# Layer number selected by precursor undersaturation

A gas that is too dilute to grow a bulk crystal can still deposit a definite number of layers on a substrate that binds them more strongly than the crystal itself would. If this excess binding is $C/N^3$ per formula unit in layer $N$, the equilibrium film at precursor activity $p/p_0<1$ has

$$N^*=\lfloor x\rfloor,\qquad x=\left[\frac{C}{kT\ln(p_0/p)}\right]^{1/3}$$

layers. Here $k$ is Boltzmann's constant, $T$ the temperature, $p$ the precursor partial pressure, $p_0$ its value at bulk saturation, and $\lfloor x\rfloor$ the integer part of $x$. This page derives the result and the pressure window of each layer number, then evaluates both for a model of MoS₂ grown from MoCl₅ on oxidized silicon.

## Premises and conventions

1. **Geometry.** The substrate is a flat, uniform, unreactive half-space. The film consists of layers with spacing $d$, each holding $\sigma$ formula units per unit area. Layers are counted from the substrate, and $N=0$ is the bare surface.
2. **Gas.** The gas is an ideal mixture and acts as a reservoir: its temperature and its partial pressures at the surface are fixed. It exchanges material with the film through one reversible reaction that consumes one precursor molecule per formula unit.
3. **Equilibrium.** The film has time to reach the minimum of its grand potential. If it has terraces of different heights, its free energy is the sum of the terrace contributions plus an energy $\gamma>0$ per unit length of monolayer step. The model assigns no entropy to the arrangement of the steps.
4. **Excess attraction.** Completing layer $N$ on top of $N-1$ layers raises the free energy by $\mu_b-\varepsilon_N$ per added formula unit, where $\mu_b$ is the chemical potential of the bulk crystal. For all $N\ge1$,

$$\varepsilon_N=\frac{C}{N^3},\qquad C>0. \tag{1}$$

With this sign convention, a positive $\varepsilon_N$ means that layer $N$ is bound more strongly than a layer of the bulk crystal. Step 2 shows where the inverse cube comes from and what $C$ means. Its use down to $N=1$ is part of premise 4.

## Step 1. The chemical potential supplied by the gas

We take as the model reaction

$$\mathrm{MoCl_5(g)+S_2(g)\rightleftharpoons MoS_2(s)+\tfrac52\,Cl_2(g)}.$$

Depositing one formula unit removes one MoCl₅ and one S₂ molecule from the gas and returns $5/2$ molecules of Cl₂. The free energy of the reservoir therefore falls by

$$\mu=\mu_{\mathrm{MoCl_5}}+\mu_{\mathrm{S_2}}-\tfrac52\,\mu_{\mathrm{Cl_2}},$$

which is the chemical potential that the gas imposes on a formula unit of the film. For an ideal gas, $\mu_i=\mu_i^\circ(T)+kT\ln(p_i/p^\circ)$, with $p^\circ$ the standard pressure. Define the equilibrium constant $K$ for forming the bulk crystal by

$$-kT\ln K=\mu_b+\tfrac52\,\mu^\circ_{\mathrm{Cl_2}}-\mu^\circ_{\mathrm{MoCl_5}}-\mu^\circ_{\mathrm{S_2}}.$$

Writing $p$ for the MoCl₅ pressure and collecting the logarithms gives

$$\mu-\mu_b=kT\ln\frac{K\,(p/p^\circ)\,(p_{\mathrm{S_2}}/p^\circ)}{(p_{\mathrm{Cl_2}}/p^\circ)^{5/2}}.$$

Bulk saturation is the condition $\mu=\mu_b$. At given temperature and given sulfur and chlorine pressures it is reached at $p=p_0$, where

$$p_0=\frac{p^\circ}{K}\,\frac{(p_{\mathrm{Cl_2}}/p^\circ)^{5/2}}{p_{\mathrm{S_2}}/p^\circ}. \tag{2}$$

Thus $p_0$ is the precursor pressure at which bulk MoS₂ neither grows nor is etched, and it depends on the rest of the gas. Dividing $p$ by Eq. (2) reproduces the argument of the logarithm above, so

$$\Delta\equiv\mu_b-\mu=kT\ln\frac{p_0}{p}. \tag{3}$$

The undersaturation $\Delta$ is the free energy it costs to move one formula unit from the gas into the bulk crystal. It is positive for $p<p_0$.

## Step 2. Origin of the inverse cube

Adding a layer to a semi-infinite crystal lengthens the bulk by one layer and leaves the surface unchanged, so it adds $\mu_b$ per formula unit. Adding layer $N$ to a supported film differs in one respect: the crystal that would lie beneath the first layer is replaced by the substrate. Hence $\varepsilon_N$ is the attraction to the substrate minus the attraction to the missing crystal.

To evaluate this difference, take additive pair energies $-b/r^6$ at separation $r$. The coefficient is $b_f$ between two formula units of the film and $b_s$ between a formula unit and a unit of the substrate. Spread the film units uniformly over the midplane of each layer, and the substrate units uniformly through the half-space with number density $n_s$.

A formula unit at distance $z$ from one film layer is bound by the sum over rings of radius $\rho$,

$$\int_0^\infty\frac{\sigma b_f\,2\pi\rho\,d\rho}{(z^2+\rho^2)^3}=\frac{\pi\sigma b_f}{2z^4}.$$

The substrate is a stack of such sheets, each with areal density $n_s\,dz'$. If its surface is a distance $z$ away, it binds the formula unit by

$$\int_z^\infty\frac{\pi n_sb_s}{2z'^4}\,dz'=\frac{\pi n_sb_s}{6z^3}.$$

Let the midplane of layer $N$ lie at height $(N-\delta)d$ above the substrate, where $\delta<1$ fixes the height of the first layer. The $N-1$ film layers below it are at distances $d,\dots,(N-1)d$, so the missing layers are at distances $jd$ with $j\ge N$. The difference of the two attractions is

$$\varepsilon_N=\frac{A_s}{(N-\delta)^3}-3A_f\sum_{j=N}^\infty\frac1{j^4},\qquad A_s=\frac{\pi n_sb_s}{6d^3},\quad A_f=\frac{\pi\sigma b_f}{6d^4}.$$

For large $N$, the binomial series gives $(N-\delta)^{-3}=N^{-3}+3\delta N^{-4}+O(N^{-5})$. The Euler–Maclaurin formula gives $\tfrac13N^{-3}+\tfrac12N^{-4}+O(N^{-5})$ for the sum. For $A_s\ne A_f$ these combine to

$$\varepsilon_N=\frac{C}{N^3}\left[1+\frac{3s}{N}+O(N^{-2})\right],\qquad C=A_s-A_f,\quad s=\frac{\delta A_s-A_f/2}{C}. \tag{4}$$

The leading term is Eq. (1). The constant $C=\lim_{N\to\infty}N^3\varepsilon_N$ is the long-range law extrapolated to $N=1$. It is a difference of two attractions, and it is positive when $n_sb_s>(\sigma/d)\,b_f$. Premise 4 thus requires a substrate that attracts the film more strongly than the film's own material does. Steps 3 to 6 use Eq. (1), and Step 7 returns to the term in $s$.

## Step 3. Grand potential of a flat film

At fixed $T$ and $\mu$, equilibrium minimizes the free energy minus $\mu$ times the number of formula units. Let $\omega_N$ be this grand potential per unit area for $N$ complete layers, measured from the bare substrate. By premise 4 and Eq. (3), each formula unit of layer $j$ contributes $\mu_b-\varepsilon_j-\mu=\Delta-\varepsilon_j$. Summing over the layers,

$$\omega_N=\sigma\left[N\Delta-C\sum_{j=1}^N\frac1{j^3}\right],\qquad\omega_0=0. \tag{5}$$

The cost of layer $N$ per formula unit is therefore

$$g_N\equiv\frac{\omega_N-\omega_{N-1}}{\sigma}=\Delta-\frac{C}{N^3}. \tag{6}$$

Every layer pays the same undersaturation $\Delta$, while the gain from the substrate shrinks from one layer to the next.

## Step 4. The minimum

For $C>0$ the increment $g_N$ rises strictly with $N$ and tends to $\Delta$. If $\Delta>0$, Eq. (6), read as a function of a continuous positive variable, has a single zero, at $x=(C/\Delta)^{1/3}$. Layers with $N<x$ have $g_N<0$ and lower the grand potential. Layers with $N>x$ have $g_N>0$ and raise it.

The sequence $\omega_N$ thus falls up to the last integer below $x$ and rises from there on, so that integer is the global minimum. With Eq. (3),

$$\boxed{N^*=\lfloor x\rfloor,\qquad x=\left[\frac{C}{kT\ln(p_0/p)}\right]^{1/3}} \tag{7}$$

for $p<p_0$ and non-integer $x$. If $x$ is an integer, then $g_x=0$ and films of $x-1$ and $x$ layers coexist. In either case the layer number lies within one of $x$. For $x<1$ the substrate stays bare.

Equation (6) also shows why both sign conditions are needed. If $C>0$ and $p\ge p_0$, every increment is negative and no finite thickness is a minimum. If $C\le0$ and $p<p_0$, every increment is positive and no layer is stable. For $C>0$, as $p$ approaches $p_0$ from below, $\ln(p_0/p)$ behaves as $1-p/p_0$, and $x$ diverges as $(1-p/p_0)^{-1/3}$.

## Step 5. Why growth stops at a complete layer

Let $x$ be non-integer, and let a fraction $\theta_N$ of the surface carry $N$ layers, with $\sum_N\theta_N=1$. By premise 3, the grand potential per unit area is $\sum_N\theta_N\omega_N$ plus a positive step energy. A weighted mean cannot be smaller than its smallest member, so every terraced film lies above the flat film of $N^*$ layers.

The same conclusion follows for a single island. A circular island of layer $N$ with radius $r$, resting on $N-1$ complete layers, changes the grand potential by

$$\Delta\Omega(r)=\pi r^2\sigma g_N+2\pi r\gamma.$$

For $N>N^*$ both terms are positive and increase with $r$. An island of any size then lowers the grand potential by shrinking, and a longer exposure to the gas does not complete the layer.

For $N\le N^*$ the area term is negative. Setting $d\Delta\Omega/dr=2\pi r\sigma g_N+2\pi\gamma$ to zero gives a maximum at

$$r_c=\frac{\gamma}{\sigma|g_N|},\qquad\Delta\Omega(r_c)=\frac{\pi\gamma^2}{\sigma|g_N|}.$$

Islands larger than $r_c$ lower the grand potential by spreading until the layer is complete. Since $|g_N|$ decreases with $N$ in this range, the last stable layer has the highest barrier. Premise 3 includes the requirement that this barrier be crossed during the growth time.

## Step 6. The pressure window of each layer number

A film of $N\ge1$ layers is the minimum when $g_N<0<g_{N+1}$, that is, when $C/(N+1)^3<\Delta<C/N^3$. Introduce $B=C/kT$, insert Eq. (3) and exponentiate:

$$e^{-B/N^3}<\frac{p}{p_0}<e^{-B/(N+1)^3}. \tag{8}$$

The layer number is therefore a staircase function of the activity, with steps that accumulate at $p/p_0=1$. The width of the $N$th plateau in $\ln(p/p_0)$ is

$$w_N=B\left[\frac1{N^3}-\frac1{(N+1)^3}\right]=3B\int_N^{N+1}\frac{dt}{t^4}. \tag{9}$$

The integrand decreases with $t$, so $w_N$ decreases with $N$ and lies between $3B/(N+1)^4$ and $3B/N^4$.

Suppose that $\ln(p/p_0)$ varies by up to $\pm\eta$ around its set value across a wafer. The whole wafer can be placed on plateau $N$ if $w_N>2\eta$. Combining this with the upper bound on $w_N$ gives the necessary condition

$$N<\left(\frac{3B}{2\eta}\right)^{1/4}. \tag{10}$$

Doubling this limit requires a tolerance 16 times smaller. By Eq. (2), the activity at fixed temperature is proportional to $p\,p_{\mathrm{S_2}}\,p_{\mathrm{Cl_2}}^{-5/2}$, so the tolerance applies to this combination of all three pressures.

## Step 7. Effect of the next term in the attraction

If the pair model of Step 2 with $C>0$ is used in place of Eq. (1), raising Eq. (4) to the power $-1/3$ gives

$$\left(\frac{C}{\varepsilon_N}\right)^{1/3}=N\left[1-\frac sN+O(N^{-2})\right]=N-s+O(N^{-1}).$$

Assume also that the parameters of the pair model make $\varepsilon_N$ positive and strictly decreasing for all $N\ge1$. The increment $\Delta-\varepsilon_N$ then rises strictly with $N$, and by the argument of Step 4 the global minimum is the last layer with a negative increment. The increment changes sign where $(C/\varepsilon_N)^{1/3}=x$. For large $x$ this happens at $N=x+s+O(1/x)$, so under this assumption the sign change that ends growth is shifted from $x$ by the constant $s$.

## Numerical illustration: MoS₂ from MoCl₅ on oxidized silicon

Treat the oxide as the half-space of premise 1 and take a growth temperature of 1100 K. For the excess attraction we use an assumed value $C$ = 0.1 eV per formula unit. Its size, its positive sign and the validity of Eq. (1) down to $N=1$ are assumptions, so the layer numbers and windows below are those of the model and are not established properties of MoS₂ on silicon oxide.

The geometry uses the compiled lattice constants of 2H-MoS₂ at 300 K, $a$ = 3.16 Å and $c$ = 12.294 Å (listed by arXiv:1605.07067), which we keep fixed at the growth temperature. The 2H cell contains two layers with one formula unit each. Hence $d=c/2$ = 0.615 nm and $\sigma=2/(\sqrt3\,a^2)$ = 11.6 nm⁻². These two quantities convert layer numbers to thicknesses and energies to areal values; they do not enter Eq. (7) once $C$ is given.

At this temperature $kT$ = 94.8 meV and $B$ = 1.05. Set the activity to $p/p_0$ = 0.92. Equations (3) and (7) give $\Delta$ = 7.90 meV and $x$ = 2.33, so growth stops at $N^*=2$.

The table lists the windows from Eq. (8), their widths from Eq. (9), and the cost of each layer at the chosen activity from Eq. (6).

| $N$ | Thickness $Nd$ (nm) | Lower $p/p_0$ | Upper $p/p_0$ | Width $w_N$ | $g_N$ (meV) |
|---|---|---|---|---|---|
| 1 | 0.615 | 0.348 | 0.876 | 0.923 | −92.1 |
| 2 | 1.23 | 0.876 | 0.962 | 0.0928 | −4.60 |
| 3 | 1.84 | 0.962 | 0.984 | 0.0226 | 4.20 |
| 4 | 2.46 | 0.984 | 0.992 | 0.00804 | 6.34 |

The increment changes sign between the second and third layers. Accordingly, Eq. (5) gives −0.1706, −0.1791 and −0.1714 J/m² for one, two and three layers, with the minimum at the bilayer.

The activity $p/p_0$ decides which film lies lowest, as the plot of $\omega_N$ from Eq. (5) shows for one to four layers at $T$ = 1100 K and $C$ = 0.1 eV. Thicker films gain more from a rise in activity, so the minimum passes from one layer number to the next at the marked crossings, $p/p_0$ = 0.876, 0.962 and 0.984. These are the window edges of the table, and the bilayer is lowest between the first two.

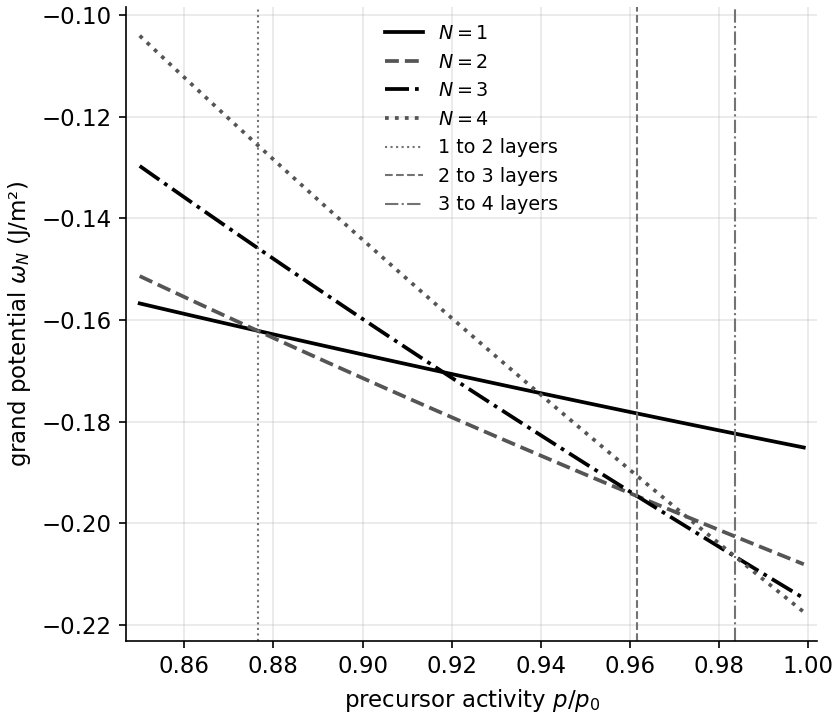

At fixed MoCl₅ and S₂ pressures, multiplying the chlorine pressure by a factor $f$ adds $\tfrac52\ln f$ to $\ln(p_0/p)$. The boundary between bilayer and monolayer lies at $\ln(p_0/p)=B/8$, and it is reached when the chlorine pressure rises by 2.0 %.

For a tolerance $\eta$ = 0.01, the right side of Eq. (10) is 3.55. The table confirms that $w_3>2\eta>w_4$, so films of one, two or three layers can be selected across the wafer, while a film of four cannot. At the chosen activity the whole tolerance band lies inside the second window, and the model film is a uniform bilayer 1.23 nm thick.